\section*{Escape of an alkyl radical from its tin partner}

\subsection*{Statement}

Consider a tin--carbon bond that breaks homolytically in a neutral alkyltin-oxo cage and leaves two neutral radicals: the alkyl radical and a tin-centred partner that stays on the cage. The two either recombine or separate for good. Let $r_0$ be their separation at birth, $a$ the contact radius at which they react, $k_a$ the intrinsic rate constant of that reaction and $D$ the coefficient of relative diffusion. The probability that the pair never recombines is
\begin{equation}
\varphi(r_0)=1-\frac{a}{r_0}\,\frac{k_a}{k_a+k_D},\qquad k_D=4\pi D a .
\label{eq:main}
\end{equation}
The probability that the pair is still unreacted at a finite time $t$ after birth is
\begin{equation}
S(t)=1-\frac{a}{r_0}\,\frac{k_a}{k_a+k_D}\left[\operatorname{erfc}x-e^{\eta^2-x^2}\operatorname{erfc}\eta\right],
\label{eq:time}
\end{equation}
with the abbreviations
\begin{equation}
x=\frac{r_0-a}{\sqrt{4Dt}},\qquad \eta=x+\lambda\sqrt{Dt},\qquad \lambda=\frac1a\left(1+\frac{k_a}{k_D}\right).
\label{eq:abbr}
\end{equation}
The excess of $S(t)$ over its final value obeys, for every $t>0$,
\begin{equation}
0<S(t)-\varphi(r_0)<\frac{a}{r_0}\,\frac{k_a}{k_a+k_D}\;\frac{r_0-a+1/\lambda}{\sqrt{\pi D t}} .
\label{eq:bound}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The separation vector of the two radicals diffuses isotropically in unbounded three-dimensional space outside the sphere $r=a$. The coefficient $D$ is constant. If both partners diffuse independently, $D$ is the sum of their coefficients; if the tin partner is fixed, $D$ is the coefficient of the alkyl radical.
\item No force acts between the partners for $r>a$. The partner is represented by a sphere that can be approached from all directions, and the rest of the oxo cage is not represented as an obstacle.
\item Reaction takes place at $r=a$, with the same reactivity in every direction and at every time. It is irreversible. The constant $k_a>0$ has the dimension of volume per time and refers to one pair. A constant quoted per mole is divided by the Avogadro constant before it is inserted.
\item The pair is isolated: neither radical is lost to a third species, and no radical from another pair takes part.
\item The pair is born at $t=0$ with separation $r_0>a$. A birth at contact is the limit $r_0\to a$.
\end{enumerate}

Let $p(r,t)$ be the probability density, per unit volume, of finding an unreacted pair with separation $r$. The probability of a separation between $r$ and $r+dr$ is then $4\pi r^2p\,dr$, and the survival probability is
\begin{equation}
S(t)=\int_a^\infty 4\pi r^2p(r,t)\,dr .
\label{eq:S}
\end{equation}
The density is taken as averaged over directions. This loses nothing for the present purpose: the diffusion operator and the reaction condition are both unchanged by rotations, so the average obeys the same equations as the full density and has the same integral \eqref{eq:S}.

\subsection*{Proof of the escape probability}

\paragraph{Equations of motion.} Diffusion without a force gives, for $r>a$,
\begin{equation}
\frac{\partial p}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial p}{\partial r}\right),\qquad
p(r,0)=\frac{\delta(r-r_0)}{4\pi r_0^2}.
\label{eq:diff}
\end{equation}
The prefactor of the delta function makes $S(0)=1$. The outward flux density is $-D\,\partial p/\partial r$, so the probability flowing inward through the contact sphere per unit time is $4\pi a^2D\,\partial p/\partial r$ at $r=a$. By the third premise all of it is consumed by reaction, at the rate $k_a p(a,t)$. Hence
\begin{equation}
4\pi a^2D\left.\frac{\partial p}{\partial r}\right|_{r=a}=k_a\,p(a,t)\equiv w(t).
\label{eq:bc}
\end{equation}
The function $w(t)$ is the probability per unit time that the pair recombines at time $t$. The probability that it ever recombines is the integral of $w$ over all times, and
\begin{equation}
\varphi(r_0)=1-\int_0^\infty w(t)\,dt .
\label{eq:phidef}
\end{equation}

\paragraph{Reduction to one dimension.} Put $u=rp$. Because
\begin{equation}
\frac1{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial p}{\partial r}\right)=\frac1r\frac{\partial^2u}{\partial r^2},
\end{equation}
equation \eqref{eq:diff} becomes $\partial u/\partial t=D\,\partial^2u/\partial r^2$. In the boundary condition, $\partial p/\partial r=u'/r-u/r^2$, where the prime denotes a derivative with respect to $r$. Inserting this in \eqref{eq:bc} and dividing by $4\pi aD$ gives
\begin{equation}
u'(a,t)=\left(\frac1a+\frac{k_a}{4\pi Da^2}\right)u(a,t)=\lambda\,u(a,t),
\label{eq:robin}
\end{equation}
with the $\lambda$ of \eqref{eq:abbr}.

\paragraph{Laplace transform.} For $s>0$ let $\hat u(r,s)=\int_0^\infty e^{-st}u(r,t)\,dt$, and let $q=\sqrt{s/D}$. The time derivative transforms into $s\hat u-u(r,0)$, and $u(r,0)=\delta(r-r_0)/(4\pi r_0)$. Therefore
\begin{equation}
\hat u''-q^2\hat u=-\frac{\delta(r-r_0)}{4\pi Dr_0},\qquad \hat u'(a)=\lambda\hat u(a).
\label{eq:ode}
\end{equation}
The function $e^{-q|r-r_0|}/(2q)$ is continuous at $r_0$, and its slope drops there by 1. Divided by $4\pi Dr_0$ it is thus a particular solution. To it one may add solutions $e^{\pm qr}$ of the homogeneous equation. The growing one is excluded, because $S(t)\le1$ implies that $\int_a^\infty4\pi r\hat u\,dr\le1/s$ is finite. What remains can be written with one constant $B$:
\begin{equation}
\hat u=\frac{1}{8\pi Dr_0q}\left[e^{-q|r-r_0|}+B\,e^{-q(r+r_0-2a)}\right].
\label{eq:uhat}
\end{equation}
At $r=a$ both exponentials equal $e^{-q(r_0-a)}$. The first has the slope $+q$ times its value, the second $-q$ times its value. The boundary condition becomes
\begin{equation}
q(1-B)=\lambda(1+B)\quad\Longrightarrow\quad B=\frac{q-\lambda}{q+\lambda},\qquad 1+B=\frac{2q}{q+\lambda}.
\end{equation}
The value at contact is consequently
\begin{equation}
\hat u(a,s)=\frac{e^{-q(r_0-a)}}{4\pi Dr_0\,(q+\lambda)} .
\end{equation}
Since $w=k_au(a,t)/a$, the recombination rate has the transform
\begin{equation}
\hat w(s)=\frac{k_a}{k_D}\,\frac{e^{-q(r_0-a)}}{r_0\,(q+\lambda)} .
\label{eq:what}
\end{equation}

\paragraph{Integral over all times.} A probability density is not negative, so $w\ge0$. As $s$ decreases to zero, $e^{-st}w(t)$ rises monotonically to $w(t)$, and the monotone convergence theorem allows the limit to be taken under the integral. With $q\to0$,
\begin{equation}
\int_0^\infty w\,dt=\lim_{s\to0}\hat w(s)=\frac{k_a}{k_D}\,\frac1{r_0\lambda}
=\frac{k_a}{k_D}\,\frac{a}{r_0}\,\frac{k_D}{k_a+k_D}=\frac a{r_0}\,\frac{k_a}{k_a+k_D}.
\label{eq:R}
\end{equation}
Inserted in \eqref{eq:phidef}, this is the result \eqref{eq:main}. It is continuous at $r_0=a$, which covers birth at contact.

\subsection*{Proof of the time dependence}

The probability of recombination up to time $t$ is $1-S(t)=\int_0^tw\,dt'$, and its transform is $\hat w/s$. Write $d=r_0-a$. The denominator $q+\lambda$ is removed by the elementary integral
\begin{equation}
\frac{e^{-qd}}{q+\lambda}=\int_0^\infty e^{-\lambda y}\,e^{-q(d+y)}\,dy .
\end{equation}
It remains to invert $e^{-qz}/s$ for $z>0$. The function $g(z,t)=\operatorname{erfc}(z/\sqrt{4Dt})$ solves $\partial g/\partial t=D\,\partial^2g/\partial z^2$, vanishes at $t=0$ for $z>0$, equals 1 at $z=0$ and is bounded. Its transform therefore satisfies $\hat g''=q^2\hat g$ with $\hat g(0)=1/s$ and stays bounded, which leaves $\hat g=e^{-qz}/s$. Hence
\begin{equation}
1-S(t)=\frac{k_a}{k_Dr_0}\int_0^\infty e^{-\lambda y}\operatorname{erfc}\frac{d+y}{\sqrt{4Dt}}\,dy .
\label{eq:yint}
\end{equation}
Integration by parts, with $e^{-\lambda y}$ as the integrated factor, gives
\begin{equation}
1-S(t)=\frac{k_a}{k_Dr_0\lambda}\left[\operatorname{erfc}x-\frac{2}{\sqrt\pi}\int_0^\infty e^{-\lambda y-(d+y)^2/(4Dt)}\frac{dy}{\sqrt{4Dt}}\right].
\end{equation}
In the remaining integral substitute $v=(d+y)/\sqrt{4Dt}+\lambda\sqrt{Dt}$. The exponent becomes $-v^2+\lambda d+\lambda^2Dt$, and the lower limit becomes $\eta$. Moreover,
\begin{equation}
\eta^2-x^2=2x\lambda\sqrt{Dt}+\lambda^2Dt=\lambda d+\lambda^2Dt .
\end{equation}
The second term in the bracket is thus $e^{\eta^2-x^2}\operatorname{erfc}\eta$. By \eqref{eq:R} the prefactor is the total recombination probability, and \eqref{eq:time} follows.

\paragraph{Bound on late recombination.} Subtracting \eqref{eq:main} from \eqref{eq:time} leaves
\begin{equation}
S(t)-\varphi(r_0)=\frac a{r_0}\,\frac{k_a}{k_a+k_D}\left[\operatorname{erf}x+e^{-x^2}e^{\eta^2}\operatorname{erfc}\eta\right].
\end{equation}
Both terms in the bracket are non-negative and the second is positive, which proves the left inequality in \eqref{eq:bound}. For the right one, $\operatorname{erf}x\le2x/\sqrt\pi=d/\sqrt{\pi Dt}$, because the integrand $e^{-v^2}$ does not exceed 1. Further, $v/\eta>1$ inside the range of integration, so
\begin{equation}
\operatorname{erfc}\eta<\frac2{\sqrt\pi}\int_\eta^\infty\frac v\eta\,e^{-v^2}dv=\frac{e^{-\eta^2}}{\sqrt\pi\,\eta}.
\end{equation}
With $\eta\ge\lambda\sqrt{Dt}$ and $e^{-x^2}\le1$, the second term is smaller than $1/(\lambda\sqrt{\pi Dt})$. The sum of the two estimates is \eqref{eq:bound}. The excess therefore vanishes as $t\to\infty$, in agreement with \eqref{eq:main}.

\subsection*{Consequences}

\paragraph{Two independent factors.} For $k_a\to\infty$ the pair reacts at its first contact, and the recombination probability \eqref{eq:R} tends to $a/r_0$. Motion before first contact does not depend on $k_a$. Hence $a/r_0$ is the probability that the partners ever touch, whatever their reactivity. For $r_0=a$ the recombination probability is
\begin{equation}
\beta=\frac{k_a}{k_a+k_D},
\end{equation}
the chance of recombining, now or at a later return, for a pair that is in contact. Diffusion has no memory, so the general result is the product of the two. Pairs fall into three classes: those that never touch, with probability $1-a/r_0$; those that touch and still escape, with probability $(a/r_0)(1-\beta)$; and those that recombine, with probability $(a/r_0)\beta$.

\paragraph{Limits.} Since $0<\beta<1$, the escape probability lies between $1-a/r_0$ and 1. When $k_a/k_D\to\infty$ it tends to the lower value, which contains neither $D$ nor $k_a$. When $k_a/k_D\to0$, the recombination probability approaches $k_a/(4\pi Dr_0)$, in which the contact radius has cancelled. At fixed $a$, $r_0$ and $k_a$, a larger $D$ raises $k_D$, lowers $\beta$ and increases escape.

\paragraph{Intrinsic constant from the escape probability.} Solving \eqref{eq:main} for $k_a$ gives
\begin{equation}
k_a=4\pi Da\;\frac{1-\varphi}{\varphi-(1-a/r_0)} .
\end{equation}
The denominator is positive by the limits just derived. It shrinks to zero as $\varphi$ approaches $1-a/r_0$, so that a given error in $\varphi$ then produces a growing error in $k_a$.

\paragraph{Distributed birth separations.} If $r_0$ varies from pair to pair with all values at least $a$, averaging \eqref{eq:main} gives
\begin{equation}
\langle\varphi\rangle=1-\beta a\left\langle\frac1{r_0}\right\rangle\le1-\frac{\beta a}{\langle r_0\rangle}.
\end{equation}
The inequality is Jensen's, applied to the convex function $1/r_0$, for a finite mean $\langle r_0\rangle$. Inserting the mean separation in \eqref{eq:main} thus overstates the escape probability whenever the separations are spread.

\paragraph{The average over survivors.} Define $f(r)=r\varphi(r)=r-\beta a$. It satisfies $f''=0$ and $f'(a)=1$, and
\begin{equation}
\lambda f(a)=\frac1a\,\frac{k_a+k_D}{k_D}\;a\,\frac{k_D}{k_a+k_D}=1=f'(a).
\end{equation}
Multiply \eqref{eq:ode} by $f$ and integrate from $a$ to infinity. Two integrations by parts turn $\int f\hat u''dr$ into the boundary terms $f\hat u'-f'\hat u$. These vanish at infinity, where $\hat u$ decays exponentially, and at $a$, where $f$ and $\hat u$ obey the same boundary condition. What is left is $q^2\int_a^\infty f\hat u\,dr=\varphi(r_0)/(4\pi D)$, or
\begin{equation}
\int_a^\infty4\pi r^2\varphi(r)\,\hat p(r,s)\,dr=\frac{\varphi(r_0)}s .
\end{equation}
The right side is the transform of a constant, so for all $t>0$
\begin{equation}
\int_a^\infty4\pi r^2\varphi(r)\,p(r,t)\,dr=\varphi(r_0).
\end{equation}
The pairs that will finally escape are thus counted correctly at any intermediate time: each survivor is weighted with the escape probability for its current separation.

\subsection*{Illustration: methyl radical leaving a methyltin-oxo cage}

The model system is a methyl radical next to a tin-centred radical on a fixed methyltin-oxo cage, so $D$ is the diffusion coefficient of methyl in the film. All four parameters are assumed: contact radius $a=$ 0.4 nm, birth separation $r_0=$ 0.6 nm, $D=$ 0.01 nm$^2$/ns and $k_a=$ 0.1 nm$^3$/ns. The results belong to this model.

The diffusive constant is $k_D=4\pi Da=$ 0.0503 nm$^3$/ns. A pair in contact recombines with probability $\beta=$ 0.665, and the partners ever touch with probability $a/r_0=$ 0.667. Equation \eqref{eq:main} gives
\[
\varphi(r_0)=1-\frac a{r_0}\,\beta=\text{0.556} .
\]
Of all pairs, a fraction 0.333 never touches, a fraction 0.223 touches and still escapes, and a fraction 0.444 recombines.

At $t=$ 100 ns, equation \eqref{eq:time} gives a surviving fraction $S(t)=$ 0.639. The difference $S(t)-\varphi(r_0)=$ 0.0823 is the fraction of all pairs that recombines after this time; the bound \eqref{eq:bound} for it is 0.0836. In this model the methyl radical finally escapes from its tin partner in 55.6 \% of the bond breakages.

The plot below shows $S(t)$ for $a=$ 0.4 nm, $r_0=$ 0.6 nm, $D=$ 0.01 nm$^2$/ns and $k_a=$ 0.1 nm$^3$/ns, together with its final value $\varphi(r_0)$ and the upper bound on $S(t)$ that follows from \eqref{eq:bound}, replaced by 1 where it would exceed 1. The surviving fraction stays near 1 at first, then falls and approaches $\varphi(r_0)$ slowly from above. At late times the bound lies close to the full result.

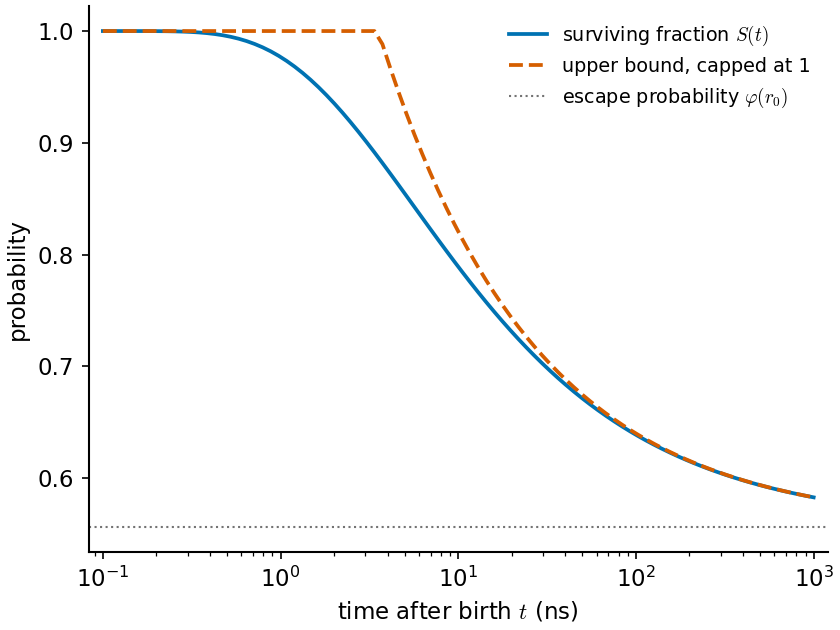

